# Appendix: The spin-valve formula of spin-polarised scanning tunnelling microscopy

## 1. Premises and conventions

A tip with a Cr-coated apex stands in vacuum above a Co island on Cu(111). The point $\mathbf R$ is the centre of curvature of the apex. The elementary charge is $e>0$ and the electron mass is $m_e$. The bias $V$ is the potential of the sample relative to the tip, and the current $I$ is positive when electrons pass from tip to sample. Energies $\varepsilon$ in each electrode are counted from that electrode's own Fermi level.

The derivation uses the following premises.

1. Electrons are independent, tunnelling is elastic, and its rate follows from Fermi's golden rule with Bardeen's matrix element. Each electrode is in equilibrium at zero temperature.
2. The potential in the vacuum gap is constant and does not act on the spin. One decay constant $\kappa=\sqrt{2m_e\phi}/\hbar$, with barrier height $\phi$, serves for all states that take part, at every bias considered.
3. Each tip state $\mu$ has, in the vacuum, the form of an $s$ wave about $\mathbf R$ times a constant spinor,
$$\psi_\mu(\mathbf r)=a_\mu\,g(\rho)\,\chi_\mu,\qquad g(\rho)=\frac{e^{-\kappa\rho}}{\kappa\rho},\qquad \rho=|\mathbf r-\mathbf R| .$$
The spinor $\chi_\mu$ is one of the two normalised states $\chi_+$ and $\chi_-$, with spin along $+\mathbf e_t$ or $-\mathbf e_t$.
4. The sample states $\psi_\nu$ are two-component spinors. Their vacuum form, continued to the tip side, is bounded there together with its gradient.
5. The spin-resolved tip densities do not depend on energy in the interval probed. The sample states at fixed $\mathbf R$ do not depend on the bias.

With the vector $\boldsymbol\sigma$ of Pauli matrices, the sample is described at $\mathbf R$ by
$$n_s(\mathbf R,\varepsilon)=\sum_\nu\psi_\nu^\dagger(\mathbf R)\psi_\nu(\mathbf R)\,\delta(\varepsilon-\varepsilon_\nu),$$
$$\mathbf m_s(\mathbf R,\varepsilon)=\sum_\nu\psi_\nu^\dagger(\mathbf R)\boldsymbol\sigma\psi_\nu(\mathbf R)\,\delta(\varepsilon-\varepsilon_\nu).$$
The tip is described by
$$n_t^{\pm}(\varepsilon)=\sum_{\mu:\,\chi_\mu=\chi_\pm}|a_\mu|^2\,\delta(\varepsilon-\varepsilon_\mu),\qquad n_t=n_t^++n_t^-,\qquad \mathbf m_t=(n_t^+-n_t^-)\,\mathbf e_t .$$
The vectors $\mathbf m_t$ and $\mathbf m_s$ are spin densities in units of $\hbar/2$, per unit energy.

## 2. The matrix element

Let $S$ be a plane in the vacuum between the sample and $\mathbf R$, and let $\Omega$ be the half-space on the tip side of it. With the surface element $d\mathbf S$ pointing out of $\Omega$, towards the sample, Bardeen's matrix element for spinors is
$$M_{\mu\nu}=-\frac{\hbar^2}{2m_e}\int_S d\mathbf S\cdot\left[\psi_\mu^\dagger\nabla\psi_\nu-(\nabla\psi_\mu^\dagger)\psi_\nu\right].\tag{1}$$

The integral needs the functions and their gradients on $S$ alone. Inside $\Omega$ both functions may therefore be replaced by their vacuum continuations without changing $M_{\mu\nu}$. By premise 2 the continued sample function satisfies
$$\nabla^2\psi_\nu=\kappa^2\psi_\nu\quad\text{in }\Omega .$$

For $\rho>0$ the radial Laplacian gives $\nabla^2g=\rho^{-1}(\rho g)''=\kappa^2g$. At the origin the function has a point source. Its strength is the flux of $-\nabla g$ through a small sphere,
$$\lim_{\rho\to0}\left(-4\pi\rho^2\frac{dg}{d\rho}\right)=\lim_{\rho\to0}\frac{4\pi(1+\kappa\rho)e^{-\kappa\rho}}{\kappa}=\frac{4\pi}{\kappa}.$$
Hence
$$\nabla^2g=\kappa^2g-\frac{4\pi}{\kappa}\,\delta(\mathbf r-\mathbf R).\tag{2}$$

Green's theorem is now applied in $\Omega$ to $g$ and to each component of $\psi_\nu$. The remote part of the boundary contributes nothing, because $g$ and its gradient fall off exponentially while $\psi_\nu$ and its gradient stay bounded. What remains is
$$\int_S d\mathbf S\cdot(g\nabla\psi_\nu-\psi_\nu\nabla g)=\int_\Omega d^3r\,(g\nabla^2\psi_\nu-\psi_\nu\nabla^2g)=\frac{4\pi}{\kappa}\,\psi_\nu(\mathbf R).$$
The terms with $\kappa^2$ have cancelled. Insertion into (1) gives
$$M_{\mu\nu}=-\frac{2\pi\hbar^2}{m_e\kappa}\,a_\mu^*\,\chi_\mu^\dagger\psi_\nu(\mathbf R).\tag{3}$$
The orbital part of the tip state has been reduced to the number $a_\mu$. The spin part projects the sample spinor at $\mathbf R$ on the spin state of the tip.

## 3. The sum over spins

The matrix $\mathbf e_t\cdot\boldsymbol\sigma$ has the eigenvectors $\chi_\pm$ with eigenvalues $\pm1$. Its projectors are therefore
$$\chi_\pm\chi_\pm^\dagger=\tfrac12\left(1\pm\mathbf e_t\cdot\boldsymbol\sigma\right).$$
Weighting them with the tip densities gives
$$n_t^+\chi_+\chi_+^\dagger+n_t^-\chi_-\chi_-^\dagger=\tfrac12\left(n_t+\mathbf m_t\cdot\boldsymbol\sigma\right).\tag{4}$$

The squared projection in (3) can be written as $|\chi_\mu^\dagger\psi_\nu|^2=\psi_\nu^\dagger\chi_\mu\chi_\mu^\dagger\psi_\nu$. Let $\varepsilon'$ be the tip energy and $\varepsilon$ the sample energy. With (4) and the definitions of $n_s$ and $\mathbf m_s$,
$$\sum_{\mu\nu}|M_{\mu\nu}|^2\delta(\varepsilon'-\varepsilon_\mu)\delta(\varepsilon-\varepsilon_\nu)=\left(\frac{2\pi\hbar^2}{m_e\kappa}\right)^2\frac{n_t(\varepsilon')\,n_s(\mathbf R,\varepsilon)+\mathbf m_t(\varepsilon')\cdot\mathbf m_s(\mathbf R,\varepsilon)}{2}.\tag{5}$$

Equation (5) does not require the sample spins to share one axis. It contains the tip through $n_t$ and $\mathbf m_t$ at the apex, so the total magnetic moment of the coating does not enter.

## 4. Current and differential conductance

A sample at potential $V$ has its electron levels lowered by $eV$ relative to the tip. A tip state and a sample state therefore have the same total energy when $\varepsilon_\mu=\varepsilon_\nu-eV$. With the Fermi function $f$, the difference between forward and backward processes carries the factor
$$f(\varepsilon_\mu)[1-f(\varepsilon_\nu)]-f(\varepsilon_\nu)[1-f(\varepsilon_\mu)]=f(\varepsilon_\mu)-f(\varepsilon_\nu).$$
The golden rule gives
$$I=\frac{2\pi e}{\hbar}\sum_{\mu\nu}\left[f(\varepsilon_\mu)-f(\varepsilon_\nu)\right]|M_{\mu\nu}|^2\,\delta(\varepsilon_\mu-\varepsilon_\nu+eV).$$

The sum runs over spinor states, so no separate factor for spin degeneracy appears. At zero temperature and for $V>0$, the difference $f(\varepsilon-eV)-f(\varepsilon)$ is 1 for $0<\varepsilon<eV$ and 0 outside. For $V<0$ it is $-1$ for $eV<\varepsilon<0$ and 0 outside. Both cases are covered by an integral from 0 to $eV$. Using (5) and the energy-independent tip densities of premise 5,
$$I(\mathbf R,V)=\frac{K}{e}\int_0^{eV}d\varepsilon\left[n_t\,n_s(\mathbf R,\varepsilon)+\mathbf m_t\cdot\mathbf m_s(\mathbf R,\varepsilon)\right],\tag{6}$$
$$K=\frac{2\pi e^2}{\hbar}\cdot\frac12\left(\frac{2\pi\hbar^2}{m_e\kappa}\right)^2=\frac{4\pi^3e^2\hbar^3}{m_e^2\kappa^2}.$$

By premises 2 and 5, the bias enters (6) through the upper limit alone. Differentiation at fixed $\mathbf R$ yields a factor $e$ and the integrand at that limit:
$$G(\mathbf R,V)\equiv\frac{dI}{dV}=K\left[n_t\,n_s(\mathbf R,eV)+\mathbf m_t\cdot\mathbf m_s(\mathbf R,eV)\right].\tag{7}$$

## 5. Collinear electrodes and the angle

Let the sample spin density at $\mathbf R$ lie along one axis $\mathbf e_s$ at all energies considered. The axis $\mathbf e_s$ is chosen along the total spin of the island, and $\mathbf e_t$ along the total spin of the apex atom. With $n_s^\pm$ the densities for spin along $\pm\mathbf e_s$, the polarisations are
$$P_t=\frac{n_t^+-n_t^-}{n_t^++n_t^-},\qquad P_s(\mathbf R,\varepsilon)=\frac{n_s^+-n_s^-}{n_s^++n_s^-}.$$
Both lie between $-1$ and $1$, since the densities are not negative. Either may be negative, because the density at one energy and one point can be dominated by spins opposite to the total spin.

With $\mathbf m_t=n_tP_t\mathbf e_t$, $\mathbf m_s=n_sP_s\mathbf e_s$ and $\mathbf e_t\cdot\mathbf e_s=\cos\theta$, equation (7) becomes the spin-valve formula
$$G=K\,n_t\,n_s(\mathbf R,eV)\left[1+P_t\,P_s(\mathbf R,eV)\cos\theta\right].\tag{8}$$

## 6. The asymmetry at fixed tip position

Consider a second island that is the time-reversed copy of the first, with no external magnetic field. Its states are $\psi_\nu'=i\sigma_y\psi_\nu^*$ at the same energies. For each spinor this operation leaves $\psi^\dagger\psi$ unchanged and reverses $\psi^\dagger\boldsymbol\sigma\psi$. Hence $n_s$ stays the same and $\mathbf m_s$ becomes $-\mathbf m_s$. The reversed axis $\mathbf e_s$ turns $\theta$ into $\pi-\theta$, and $P_s$ keeps its value.

The tip is placed at the same position relative to each island, with its own magnetisation unchanged. For $\theta=0$ on the first island, (8) gives
$$G_P=Kn_tn_s(1+P_tP_s),\qquad G_{AP}=Kn_tn_s(1-P_tP_s).$$
Their sum is $2Kn_tn_s$ and their difference is $2Kn_tn_sP_tP_s$. For $n_tn_s>0$ it follows that
$$A\equiv\frac{G_P-G_{AP}}{G_P+G_{AP}}=P_t\,P_s(\mathbf R,eV).\tag{9}$$

If the tip axis makes an angle $\theta$ with the first island's axis, the same steps give $P_tP_s\cos\theta$. The asymmetry fixes the product of the polarisations, so a value of $P_s$ follows from it when $P_t\neq0$ is known.

## 7. The asymmetry after stabilisation at constant current

Equation (9) compares conductances at equal tip height. Suppose instead that a feedback loop first sets the same current on both islands at a bias $V_0$. The height is then frozen and the conductance is measured at the bias $V$.

For this section the island is laterally uniform, and its contributing states have no lateral wave vector. Each spinor component then obeys $d^2\psi/dz^2=\kappa^2\psi$, whose bounded solution is proportional to $e^{-\kappa z}$. All spin-resolved sample densities scale as $e^{-2\kappa z}$, and $P_s$ does not depend on the height $z$. Define the polarisation averaged over the stabilisation window, and the corresponding asymmetry of the current, by
$$\bar P_s=\frac{\int_0^{eV_0}n_sP_s\,d\varepsilon}{\int_0^{eV_0}n_s\,d\varepsilon},\qquad \bar A=P_t\bar P_s,\qquad|\bar A|<1 .$$

By (6), equal currents on the two islands require
$$e^{-2\kappa z_P}(1+\bar A)=e^{-2\kappa z_{AP}}(1-\bar A).$$
Taking the logarithm gives the height difference
$$z_P-z_{AP}=\frac{1}{2\kappa}\ln\frac{1+\bar A}{1-\bar A}=\frac{\operatorname{artanh}\bar A}{\kappa}.\tag{10}$$

The conductances measured at these heights are proportional to $(1+A)/(1+\bar A)$ and $(1-A)/(1-\bar A)$, with the same factor of proportionality. Multiplying both by $(1+\bar A)(1-\bar A)$ gives the measured asymmetry
$$A'=\frac{(1+A)(1-\bar A)-(1-A)(1+\bar A)}{(1+A)(1-\bar A)+(1-A)(1+\bar A)}=\frac{A-\bar A}{1-A\bar A}.\tag{11}$$
It equals $A$ when $\bar A=0$, and it vanishes when $A=\bar A$ with $|A|<1$.

## 8. Numerical illustration: Co islands and a Cr-coated tip

Two Co islands on Cu(111) with opposite magnetisation are represented by a model. Their axes are assumed collinear with the tip axis. All parameters of the electronic structure below are assumed, so the results belong to the model. The spin-resolved densities above an island are taken as
$$n_s^+=N,\qquad n_s^-(\varepsilon)=N\left[1+\frac{b\,\Gamma^2}{(\varepsilon+E_r)^2+\Gamma^2}\right],$$
where $N$ contains the common height dependence and cancels in every ratio.

| Quantity | Value |
|---|---|
| Tip polarisation $P_t$ (assumed) | 0.4 |
| Resonance strength $b$ (assumed) | 2 |
| Depth of resonance below the Fermi level $E_r$ (assumed) | 0.3 eV |
| Half-width $\Gamma$ (assumed) | 0.1 eV |
| Barrier height $\phi$ (assumed) | 4.5 eV |
| Magnitude of the stabilisation bias, $\lvert V_0\rvert$ (given) | 0.6 V |

**Fixed height.** The conductance is evaluated at the resonance, $eV=-E_r$, which is a sample bias of -0.3 V. There $n_s^-=(1+b)N$, so
$$P_s=\frac{1-(1+b)}{1+(1+b)}=-\frac{b}{2+b}.$$
The value is $P_s=$ −0.500. Equation (9) gives $A=$ −0.200, and the conductance ratio $G_P/G_{AP}=(1+A)/(1-A)$ is 0.667. The parallel arrangement has the smaller conductance, because $P_t$ and $P_s$ have opposite signs.

**Stabilised height.** The stabilisation bias is negative, $V_0=-|V_0|$. The window therefore runs from $-e|V_0|$ to 0. The integral of the resonance term over it, divided by $N$, is
$$W=b\,\Gamma\left[\arctan\frac{E_r}{\Gamma}+\arctan\frac{e|V_0|-E_r}{\Gamma}\right],$$
and the averaged polarisation is
$$\bar P_s=-\frac{W}{2e|V_0|+W}.$$
The numbers are $W=$ 0.500 eV, $\bar P_s=$ −0.294 and $\bar A=$ −0.118. The barrier gives $\kappa=$ 10.9 nm$^{-1}$. By (10), the height difference $z_P-z_{AP}$ is −10.9 pm, so the tip stands closer to the island in the parallel arrangement.

Equation (11) then gives $A'=$ −0.0844. Its magnitude is less than half that of $A$. Dividing $A'$ by $P_t$ would give −0.211 in place of the model's $P_s=$ −0.500. The sample polarisation is recovered by first solving (11) for the fixed-height asymmetry,
$$A=\frac{A'+\bar A}{1+A'\bar A},$$
and then dividing by $P_t$. This returns $P_s=$ −0.500.

Away from the resonance the asymmetry $A'$ measured after stabilisation is positive, although the fixed-height asymmetry $A$ is negative at every bias shown; the sign of $A'$ changes where $A=\bar A$. Both are plotted against the sample bias $V$ at which the conductance is measured, with the stabilisation bias held at $V_0=$ -0.6 V and the other parameters as in the table.

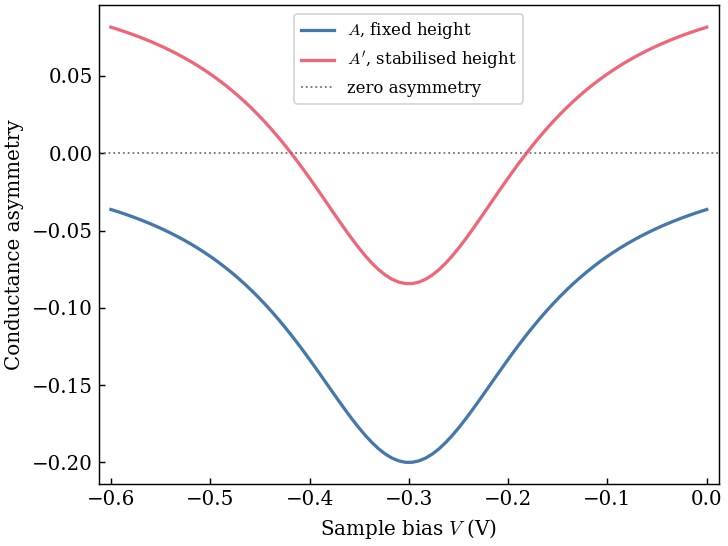

